# Emitter saturation current from the slope of the inverse lifetime

A p-type silicon wafer of thickness $W$ and acceptor density $N_\text{dop}$ carries identical phosphorus-implanted, annealed $n^+$ layers on both faces. The problems below build a way to read the saturation current density $J_0$ of **one** layer from the effective lifetime of the whole wafer. Cover each solution until you have answered the prompt before it.

**Conventions.** The elementary charge is $q>0$. In the base, between the two junctions, quasi-neutrality gives equal excess densities $\Delta n=\Delta p$. Equilibrium densities are $n_0$ and $p_0$, with $n_0p_0=n_i^2$. The effective lifetime is

$$\tau_\text{eff}=\frac{\Delta n}{U},$$

where $U$ is the total net recombination in the wafer, faces included, per unit wafer volume. All dopants are ionised, the base is non-degenerate, and $n_i$ does not depend on $\Delta n$. Bulk recombination consists of Auger and Shockley–Read–Hall (SRH) processes. Recombination inside the junction space-charge regions is left out.

**The wafer used for numbers.** The temperature is 300 K, $W$ = 0.03 cm and $N_\text{dop}$ = 10¹⁵ cm$^{-3}$. The silicon gap is 1.12 eV (compiled value at 300 K, Wing 2021). With an assumed geometric mean of the effective densities of states, $N_{cv}$ = 2.5 × 10¹⁹ cm$^{-3}$, the intrinsic density is

$$n_i=N_{cv}\,e^{-E_g/(2k_BT)},$$

which gives 9.78 × 10⁹ cm$^{-3}$. Results that use this $n_i$ belong to the model wafer.

## Problem 1. What does a phosphorus layer respond to?

The implanted layer has a doping profile that varies with depth. Show that its recombination current can nevertheless be described by one constant $J_0$:

$$J_\text{rec}=J_0\left(\frac{np}{n_i^2}-1\right),$$

with $n$ and $p$ taken at the base edge of the space-charge region. Assume that holes are non-degenerate minority carriers in low injection inside the layer, and that the electron quasi-Fermi level is flat there.

**Stop and predict.** If the excess hole density at the inner edge of the layer doubles, what happens to the hole current entering it?

### Solution

Let $z$ run from the inner edge of the layer towards the outer surface. Write $p_0(z)$ for the equilibrium hole density in the layer and define the relative excess

$$u(z)=\frac{p(z)}{p_0(z)}-1 .$$

The hole current is $J_p=\mu_p p\,dE_{Fp}/dz$. Since $E_{Fn}$ is flat and $p=p_0e^{(E_{Fn}-E_{Fp})/k_BT}$, the Einstein relation turns this into

$$J_p=-qD_pp_0\frac{du}{dz}.$$

With a local hole lifetime $\tau_p(z)$ and a surface recombination velocity $S_p$ at the outer surface, the steady state obeys

$$\frac{d}{dz}\left(D_pp_0\frac{du}{dz}\right)=\frac{p_0u}{\tau_p},\qquad -D_p\frac{du}{dz}=S_pu\ \text{ at the surface}.$$

Both equations are linear and homogeneous in $u$. Doubling $u$ at the inner edge doubles the whole solution, and with it the entering current. Hence $J_p(0)=J_0\,u(0)$, where $J_0$ contains the doping profile, the lifetime in the layer and the surface.

Take both quasi-Fermi levels as flat across the space-charge region. Their separation is then the same on both sides, so

$$u(0)=e^{(E_{Fn}-E_{Fp})/k_BT}-1=\frac{np}{n_i^2}-1$$

with $n$ and $p$ at the base edge. This is the stated law.

## Problem 2. Express the drive through the excess density

Write $np-n_i^2$ in the base in terms of $\Delta n$ and $N_\text{dop}$.

**Stop and predict.** Will the current into the layer grow in proportion to $\Delta n$, or faster, once $\Delta n$ exceeds the doping?

### Solution

Insert $n=n_0+\Delta n$ and $p=p_0+\Delta n$:

$$np-n_i^2=\Delta n\,(n_0+p_0+\Delta n).$$

Charge neutrality in equilibrium gives $p_0-n_0=N_\text{dop}$. Together with $n_0p_0=n_i^2$ this means

$$n_0+p_0=\sqrt{N_\text{dop}^2+4n_i^2}.$$

Because $\sqrt{1+x}\le 1+x/2$, this sum exceeds $N_\text{dop}$ by at most the fraction $2n_i^2/N_\text{dop}^2$, here 1.9 × 10⁻¹⁰. Dropping that fraction gives

$$J_\text{rec}=\frac{J_0}{n_i^2}\,\Delta n\,(N_\text{dop}+\Delta n).$$

For $\Delta n\ll N_\text{dop}$ the current is linear in $\Delta n$. For $\Delta n\gg N_\text{dop}$ it is quadratic, because both carrier densities then rise together.

## Problem 3. Balance the whole wafer

Assume that $\Delta n$ is the same at every depth. Find $1/\tau_\text{eff}$ and extract $J_0$.

**Stop and predict.** Where will the number 2 appear, and will a thicker wafer show the faces more strongly or more weakly?

### Solution

Count recombination events per unit wafer area and time. The bulk contributes its rate times $W$, and each face contributes $J_\text{rec}/q$:

$$\frac{W\Delta n}{\tau_\text{eff}}=W\Delta n\left(\frac1{\tau_\text{Auger}}+\frac1{\tau_\text{SRH}}\right)+\frac{2J_\text{rec}}{q}.$$

Divide by $W\Delta n$ and insert the result of Problem 2:

$$Y\equiv\frac1{\tau_\text{eff}}-\frac1{\tau_\text{Auger}}=\frac1{\tau_\text{SRH}}+\frac{2J_0\,(N_\text{dop}+\Delta n)}{q\,n_i^2\,W}.$$

The 2 counts the faces, and the face term falls as $1/W$. If $\tau_\text{SRH}$ does not depend on $\Delta n$, then $Y$ is a straight line in $\Delta n$, and

$$\boxed{J_0=\frac{q\,n_i^2\,W}{2}\,\frac{dY}{d\Delta n}}\qquad\text{per face}.$$

With unequal faces, $2J_0$ in the balance becomes the sum of the two saturation current densities. The boxed expression then returns their mean.

**Stop and predict.** Does the line, extended to $\Delta n=0$, end at $1/\tau_\text{SRH}$?

It does not. At $\Delta n=0$ the face term still equals $2J_0N_\text{dop}/(qn_i^2W)$. The SRH rate is the value of the line at $\Delta n=-N_\text{dop}$.

A second trap follows from the same algebra. Suppose radiative recombination at the rate $B(np-n_i^2)$ were added to the bulk. It would add $B(N_\text{dop}+\Delta n)$ to $Y$, which has the same form as the face term. The slope would then return $J_0+qn_i^2WB/2$, unless the radiative rate were subtracted along with the Auger rate.

## Problem 4. Why use the slope in high injection?

The line requires a constant $\tau_\text{SRH}$. Consider one defect level near midgap, with electron and hole capture time constants $\tau_{n0}$ and $\tau_{p0}$. Find how its lifetime changes with $\Delta n$, and what this does to the extracted $J_0$.

**Stop and predict.** In p-type material, does $\tau_\text{SRH}$ rise or fall as $\Delta n$ grows? Will the extracted $J_0$ come out too high or too low?

### Solution

The SRH rate is

$$U_\text{SRH}=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}.$$

For a midgap level $n_1$ and $p_1$ are about $n_i$. Drop them, and $n_0$, beside $N_\text{dop}$ and $\Delta n$. Then

$$\tau_\text{SRH}=\frac{\Delta n}{U_\text{SRH}}=\tau_{n0}+\tau_{p0}\frac{\Delta n}{N_\text{dop}+\Delta n}.$$

The lifetime rises from $\tau_{n0}$ in low injection to the constant $\tau_{n0}+\tau_{p0}$ in high injection. Its inverse therefore has a negative slope:

$$\frac{d}{d\Delta n}\frac1{\tau_\text{SRH}}=-\frac{\tau_{p0}N_\text{dop}}{\left[\tau_{n0}(N_\text{dop}+\Delta n)+\tau_{p0}\Delta n\right]^2}.$$

This slope subtracts from the face term, so the extracted $J_0$ is too low. For $\Delta n\gg N_\text{dop}$ the unwanted slope tends to

$$-\frac{\tau_{p0}N_\text{dop}}{(\tau_{n0}+\tau_{p0})^2\,\Delta n^2},$$

while the slope due to $J_0$ stays constant. High injection thus separates the two.

## Problem 5. How flat is the carrier profile?

Problem 4 recommends a large $\Delta n$, but carriers must diffuse to the faces in order to recombine there. Consider steady illumination. Let $g$ be generation minus bulk recombination per volume, taken as uniform in depth, and let $D_a$ be a constant ambipolar diffusion coefficient. Find the effect on the slope for $\Delta n\gg N_\text{dop}$, to leading order.

**Stop and predict.** The faces see the edge density $\Delta n_s$, while the lifetime is assigned to the depth average $\overline{\Delta n}$. Which is larger, and which way does this push $J_0$?

### Solution

Put $x=0$ at mid-depth. The equation $D_a\,\Delta n''=-g$ with a symmetric profile gives

$$\Delta n(x)=\Delta n_s+\frac{g}{2D_a}\left(\frac{W^2}{4}-x^2\right),\qquad \overline{\Delta n}=\Delta n_s+\frac{gW^2}{12D_a}.$$

Each face removes half of the net source. In high injection this reads

$$\frac{gW}{2}=\frac{J_\text{rec}}{q}=\frac{J_0\,\Delta n_s^2}{q\,n_i^2}.$$

Eliminate $g$:

$$\overline{\Delta n}=\Delta n_s\,(1+\kappa\,\Delta n_s),\qquad \kappa=\frac{J_0W}{6\,D_a\,q\,n_i^2}.$$

The average exceeds the edge density. The face contribution to the inverse lifetime is the face recombination divided by $W\,\overline{\Delta n}$:

$$\frac{2J_0}{qn_i^2W}\,\frac{\Delta n_s^2}{\overline{\Delta n}}\approx\frac{2J_0}{qn_i^2W}\,\overline{\Delta n}\,\left(1-2\kappa\,\overline{\Delta n}\right).$$

Differentiation doubles the correction:

$$\text{slope}\approx\frac{2J_0}{qn_i^2W}\left(1-4\kappa\,\overline{\Delta n}\right).$$

This error also makes the extracted $J_0$ too low, and it grows with $\Delta n$. The SRH error of Problem 4 shrinks with $\Delta n$. The range of $\Delta n$ used for the slope therefore has a limit on each side.

## Problem 6. Apply it to the implanted phosphorus layers

The table gives exercise readings of $\tau_\text{eff}$ for the wafer described at the start. Each $\Delta n$ is a depth average under steady, uniform generation. For the Auger rate use

$$U_\text{Auger}=(C_nn+C_pp)(np-n_i^2)$$

with assumed coefficients $C_n$ = 2.8 × 10⁻³¹ cm$^6$/s and $C_p$ = 10⁻³¹ cm$^6$/s. Find $J_0$ per face and the SRH lifetime.

**Stop and predict.** If you forgot to subtract the Auger rate, would $J_0$ come out too high or too low?

### Solution

**Step 1: subtract the Auger rate.** Drop $n_0$ as before, so that $n=\Delta n$ and $p=N_\text{dop}+\Delta n$. Then

$$\frac1{\tau_\text{Auger}}=\left[C_n\Delta n+C_p(N_\text{dop}+\Delta n)\right](N_\text{dop}+\Delta n).$$

The last column of the table is the straight line found in Step 2.

| $\Delta n$ (cm$^{-3}$) | $\tau_\text{eff}$ (ms) | $1/\tau_\text{Auger}$ (s$^{-1}$) | $Y$ (s$^{-1}$) | line (s$^{-1}$) |
|---|---|---|---|---|
| 1.0 × 10¹⁶ | 0.403 | 42.9 | 2438 | 2439 |
| 1.5 × 10¹⁶ | 0.314 | 92.8 | 3092 | 3092 |
| 2.0 × 10¹⁶ | 0.256 | 162 | 3745 | 3745 |
| 2.5 × 10¹⁶ | 0.215 | 250 | 4402 | 4398 |
| 3.0 × 10¹⁶ | 0.185 | 356 | 5049 | 5051 |

**Step 2: find the slope.** For five points at equal spacing $h$, the unweighted least-squares slope is

$$b=\frac{2(Y_5-Y_1)+(Y_4-Y_2)}{10\,h}.$$

The result is $b$ = 1.31 × 10⁻¹³ cm$^3$/s. The line passes through the mean $\overline Y$ at the middle density $\Delta n_3$.

**Step 3: convert to a current density.** The boxed formula of Problem 3 gives

$$J_0=\tfrac12\,q\,n_i^2\,W\,b,$$

that is, **$J_0$ = 3.00 × 10⁻¹⁴ A/cm$^2$ per face**. The ratio $J_0/n_i^2=qWb/2$ does not involve the assumed $N_{cv}$. It equals 3.14 × 10⁻³⁴ A cm$^4$.

**Step 4: read the SRH lifetime.** Evaluate the line at $\Delta n=-N_\text{dop}$:

$$\frac1{\tau_\text{SRH}}=\overline Y-b\,(N_\text{dop}+\Delta n_3).$$

This gives $\tau_\text{SRH}$ = 0.998 ms. At the middle reading the two implanted faces account for 70.2 % of all recombination.

**Step 5: check your prediction.** The Auger rate rises with $\Delta n$, so leaving it in steepens the line. The unsubtracted data would give 3.36 × 10⁻¹⁴ A/cm$^2$, which is too high.

**Step 6: estimate the two slope errors.** Take assumed capture time constants $\tau_{n0}$ = 0.5 ms and $\tau_{p0}$ = 0.5 ms, an assumed $D_a$ = 15 cm$^2$/s, and the extracted $J_0$. Problems 4 and 5 then give these reductions of the local slope, relative to $b$ for the SRH part and to the flat-profile slope for the diffusion part:

| Reading | SRH variation (%) | Non-flat profile (%) |
|---|---|---|
| lowest $\Delta n$ | 3.5 | 2.6 |
| middle $\Delta n$ | 0.91 | 5.2 |
| highest $\Delta n$ | 0.41 | 7.8 |

At the lowest reading the SRH variation is the larger of the two errors. At the highest reading the non-flat profile is. Both lower the slope, so within this model the extracted $J_0$ errs on the low side.

Excess density $\Delta n$ is varied from 5.0 × 10¹⁵ to 3.0 × 10¹⁶ cm$^{-3}$ in the plot of the two slope reductions, the diffusion part to leading order, with $N_\text{dop}$ = 10¹⁵ cm$^{-3}$, $W$ = 0.03 cm, $\tau_{n0}$ = 0.5 ms, $\tau_{p0}$ = 0.5 ms, $D_a$ = 15 cm$^2$/s and the extracted $J_0$ held fixed. The SRH part falls steeply while the diffusion part rises in proportion to $\Delta n$. They are equal at $\Delta n$ = 1.1 × 10¹⁶ cm$^{-3}$, just above the lowest reading.

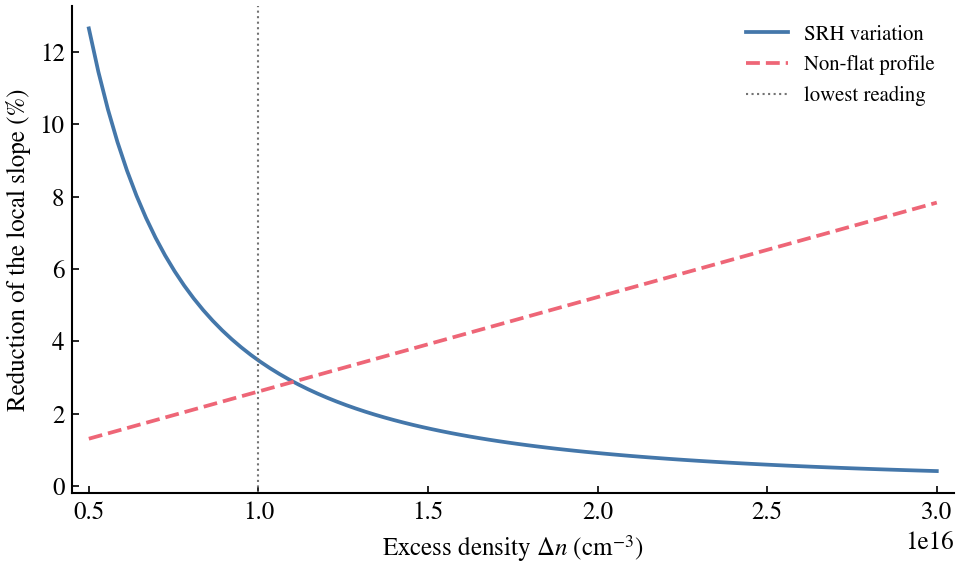

